\section*{Adjoining phase regions in an isopleth of a model wiring alloy}

\subsection*{Problem}

I take a model ternary metal line made of components A, B and C at constant pressure. The isopleth has a fixed C content of 13 wt\%. Its axes are the mass fraction $w_B$ and the temperature $T$, and I consider the open range $0<w_B<1-w_C$.

The liquid L is an ideal solution. The solids $\alpha$, $\beta$ and $\gamma$ are pure A, B and C. The melting enthalpies $H_i$ do not depend on temperature. The following parameters of the model are assumed.

\begin{center}
\begin{tabular}{lccc}
 & A & B & C \\
melting point $T_i$ (K) & 900 & 1000 & 800 \\
melting enthalpy $H_i$ (kJ/mol) & 10 & 12 & 9 \\
molar mass $M_i$ (g/mol) & 60 & 100 & 80
\end{tabular}
\end{center}

\begin{enumerate}
\item Derive the dimension of the boundary between two phase regions, and the arrangement of regions at a node of a two-dimensional section.
\item Locate the node where L, L+$\alpha$, L+$\beta$ and L+$\alpha$+$\beta$ meet.
\item Find the invariant horizontal and the two points where other lines reach it.
\item Follow an alloy with 30 wt\% B on cooling and apply the law at each boundary.
\item Replace $T$ by enthalpy, and find the height of the region hidden in the horizontal for this alloy.
\end{enumerate}

\subsection*{Solution}

\paragraph{1. The law.}
Let the section have $r$ axes. At a chosen point, $p$ phases have positive amounts and $m$ further phases are in equilibrium with them at zero amount. I call the amounts of these candidates $\nu_k\ge 0$. Near the point, the potential to be minimised changes to leading order by
\begin{equation}
\Delta\Phi=\sum_k q_k\nu_k+\frac12\sum_{k,l}K_{kl}\nu_k\nu_l .
\end{equation}
Here $\Phi$ is the Gibbs energy $G$ when $T$ is an axis. It is $-T_0S$ when enthalpy is an axis, with $T_0$ the temperature at the point. All other internal variables sit at their own minimum. The $q_k$ depend on the position in the section and vanish at the point.

My premises are that $K$ is positive definite and that the gradients of the $q_k$ are linearly independent. The minimum is then unique and obeys
\begin{equation}
g_k=q_k+\sum_l K_{kl}\nu_l\ge0,\qquad \nu_k\ge0,\qquad g_k\nu_k=0 .
\end{equation}
Inside a region, a candidate that is present has $\nu_k>0$ and $g_k=0$, and an absent one has $\nu_k=0$ and $g_k>0$.

Let $d^+$ phases appear and $d^-$ disappear on crossing a boundary. For each of these phases, the limits from the two sides give $g_k=0$ and $\nu_k=0$ together. Every other candidate keeps one free parameter, either $g_k$ or $\nu_k$. Since $q=g-K\nu$ and $K$ is positive definite, these parameters span independent directions. The boundary therefore has $m-d^+-d^-$ dimensions in the space of the $q_k$. The remaining $r-m$ directions of the section add to this, so
\begin{equation}
\boxed{\,r_b=r-d^+-d^-\,}
\end{equation}
where $r_b$ is the dimension of the boundary.

For $r=2$, a line has $d^++d^-=1$: one phase appears or disappears. The line is a zero-phase-fraction (ZPF) line of that phase, which is present on one side and absent on the other. At a node, two candidates $a$ and $b$ have zero amount. Each is present or absent, so four regions with $p$, $p+1$, $p+1$ and $p+2$ phases meet there, separated by four lines. The ZPF line of $a$ passes through the node as
\begin{equation}
q_a=0\ \ (q_b\ge0),\qquad q_a=\frac{K_{ab}}{K_{bb}}\,q_b\ \ (q_b<0).
\end{equation}
The four lines are thus two ZPF lines that cross, each with a kink in the $q$ plane if $K_{ab}\neq0$.

\paragraph{2. The upper node.}
Equality of the chemical potentials of $i$ in the liquid and in its pure solid gives the saturation mole fraction
\begin{equation}
s_i(T)=\exp\left[-\frac{H_i}{R}\left(\frac1T-\frac1{T_i}\right)\right],
\end{equation}
with $R=$ 8.31 J/(mol K). A liquid with mole fractions $x_i$ has $q_i=RT\ln(s_i/x_i)$. If it contains $N$ moles, two differentiations of $G$ give
\begin{equation}
K_{ij}=\frac{RT}{N}\left(\frac{\delta_{ij}}{x_i}-1\right).
\end{equation}
For the candidates $\alpha$ and $\beta$, the determinant is $(RT/N)^2x_C/(x_Ax_B)>0$. The diagonal elements are positive too, so the premise on $K$ holds.

At the node the liquid has $x_A=s_A$, $x_B=s_B$ and $x_C=1-s_A-s_B$. The fixed mass fraction of C requires
\begin{equation}
(1-w_C)M_C(1-s_A-s_B)=w_C(M_As_A+M_Bs_B).
\end{equation}
The left side falls with $T$ and the right side rises, so there is one root, $T_N=$ 594 K. The saturation values there are $s_A=$ 0.502 and $s_B=$ 0.372, and the abscissa is
\begin{equation}
w_N=\frac{(1-w_C)M_Bs_B}{M_As_A+M_Bs_B},
\end{equation}
which is 48.1 wt\% B. Around this node I count one phase in L, two each in L+$\alpha$ and L+$\beta$, and three in L+$\alpha$+$\beta$.

\paragraph{3. The horizontal.}
Liquid coexists with all three solids when
\begin{equation}
s_A(T_E)+s_B(T_E)+s_C(T_E)=1 .
\end{equation}
This gives $T_E=$ 495 K. I write $e_i=s_i(T_E)$ and find $e_A=$ 0.335, $e_B=$ 0.230 and $e_C=$ 0.435. Below $T_E$ the sum is less than one and no liquid is stable, so the whole section is $\alpha$+$\beta$+$\gamma$.

The overall mole fraction of C lies between its end values, 0.101 at $w_B=0$ and 0.157 at $w_B=1-w_C$. Both are below $e_C$. Since $s_C$ rises with $T$, $\gamma$ is never the first solid to form in this section.

In L+$\alpha$, all B and C are in the liquid. Both $\beta$ and $\gamma$ saturate at $T_E$ if their molar ratio is $e_B/e_C$. This fixes a point J on the horizontal. The same argument for L+$\beta$ fixes a point J$'$:
\begin{equation}
w_J=w_C\frac{M_Be_B}{M_Ce_C},\qquad
w_{J'}=1-w_C-w_C\frac{M_Ae_A}{M_Ce_C}.
\end{equation}
The values are 8.58 and 79.5 wt\% B. The horizontal has L+$\alpha$+$\gamma$ above it to the left of J, L+$\alpha$+$\beta$ between J and J$'$, and L+$\beta$+$\gamma$ to the right of J$'$.

Temperature $T$ is plotted against $w_B$ for the ZPF lines of the three solids, at a fixed C content of 13 wt\%. The lines of $\alpha$ and $\beta$ cross at the upper node, and each of the three lines runs along the horizontal at $T_E$ for part of its course. The vertical line marks the alloy with 30 wt\% B, which is followed in part 4.

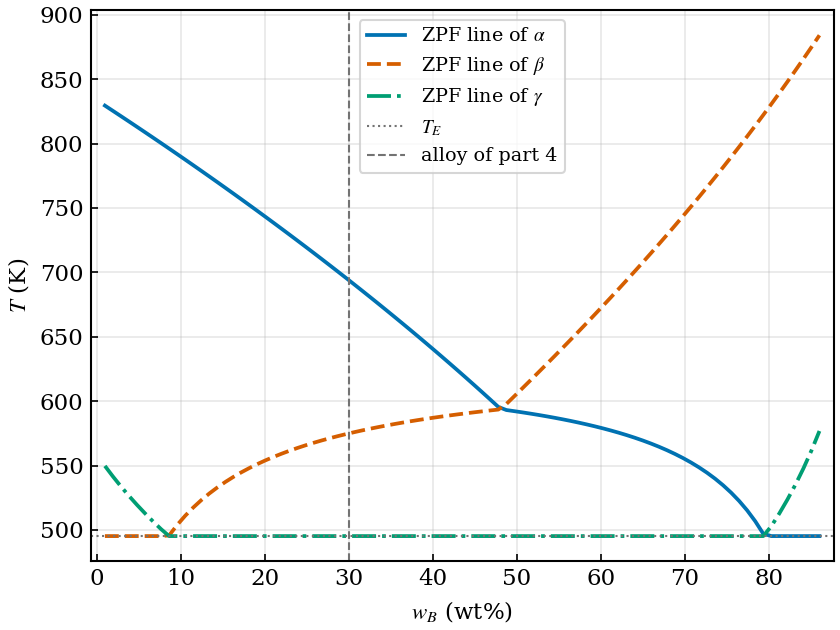

\paragraph{4. The alloy with 30 wt\% B.}
Its composition lies between J and the upper node. Per unit mass it contains $b_i=w_i/M_i$ of each component:
\begin{equation}
b_A=9.50\ \mathrm{mol/kg},\quad b_B=3.00\ \mathrm{mol/kg},\quad b_C=1.62\ \mathrm{mol/kg}.
\end{equation}
The overall mole fraction of A is $x_A=$ 0.673. On cooling, $\alpha$ appears at
\begin{equation}
T_1=\left(\frac1{T_A}-\frac{R}{H_A}\ln x_A\right)^{-1},
\end{equation}
which is 694 K. Here $d^+=1$ and $d^-=0$, so the boundary is a line, the ZPF line of $\alpha$.

In L+$\alpha$, the liquid has $x_A=s_A$ and shares the rest between B and C in their overall ratio. Hence $\beta$ appears when
\begin{equation}
\frac{b_B}{b_B+b_C}\,[1-s_A(T_2)]=s_B(T_2).
\end{equation}
The root is $T_2=$ 575 K. Again one phase appears, and the boundary is the ZPF line of $\beta$.

At $T_E$, the region L+$\alpha$+$\beta$ gives way to $\alpha$+$\beta$+$\gamma$. Now $d^+=1$ and $d^-=1$. The law would give $r_b=0$, a point, but the boundary is a line. One of the premises must fail.

It is the premise on $K$. For any vector $y$, the matrix with all three solids gives
\begin{equation}
\frac{N}{RT}\sum_{i,j}y_iK_{ij}y_j=\sum_i\frac{y_i^2}{x_i}-\Big(\sum_i y_i\Big)^2\ge0 .
\end{equation}
The inequality is that of Cauchy and Schwarz with $\sum_i x_i=1$. Equality holds for $y_i\propto x_i$, so $K$ is singular. At $T_E$, liquid can freeze into the three solids in its own proportions without a change of $G$. The horizontal is a degenerate four-phase region, L+$\alpha$+$\beta$+$\gamma$, with zero height on the $T$ axis.

\paragraph{5. Enthalpy as the axis.}
At fixed enthalpy, freezing $\nu_j$ moles of each component raises $T$ by $\sum_jH_j\nu_j/C_h$, where $C_h>0$ is the heat capacity of the sample. At saturation $\partial g_i/\partial T=H_i/T$, so the matrix becomes
\begin{equation}
\tilde K_{ij}=K_{ij}+\frac{H_iH_j}{T\,C_h}.
\end{equation}
The added term is positive along $y_i\propto x_i$, since $\sum_ix_iH_i>0$. The matrix $\tilde K$ is therefore positive definite, and the degeneracy is gone.

I measure the enthalpy $\eta$ per unit mass from the fully solid state at $T_E$. With $n_L$ moles of liquid per unit mass, the solids amount to $b_i-e_in_L$. All of them are positive up to the first zero, so the four-phase region fills
\begin{equation}
0<\eta<\Lambda\,\min\left(\frac{b_A}{e_A},\frac{b_B}{e_B},\frac{b_C}{e_C}\right),\qquad \Lambda=\sum_ie_iH_i .
\end{equation}
Here $\Lambda=$ 10.0 kJ/mol. For my alloy the smallest ratio is that of C, $n_L=b_C/e_C=$ 3.74 mol/kg. The height is
\begin{equation}
\eta_E=\frac{b_C}{e_C}\Lambda=37.5\ \mathrm{J/g}.
\end{equation}

On removing heat, the alloy now crosses two lines in place of one. At $\eta=\eta_E$ the phase $\gamma$ appears, and at $\eta=0$ the liquid disappears. Each crossing has $d^++d^-=1$, as the law demands for a line.

The point J becomes a regular node at the upper edge of the four-phase region. L+$\alpha$ lies above it, L+$\alpha$+$\gamma$ and L+$\alpha$+$\beta$ lie beside it, and L+$\alpha$+$\beta$+$\gamma$ lies below it. The phase counts are 2, 3, 3 and 4, which is the pattern $p$, $p+1$, $p+1$, $p+2$ with $p=2$.

\paragraph{Result.}
In the model isopleth, the regular node lies at 48.1 wt\% B and 594 K. The horizontal at 495 K is a four-phase region whose height for the alloy with 30 wt\% B is 37.5 J/g.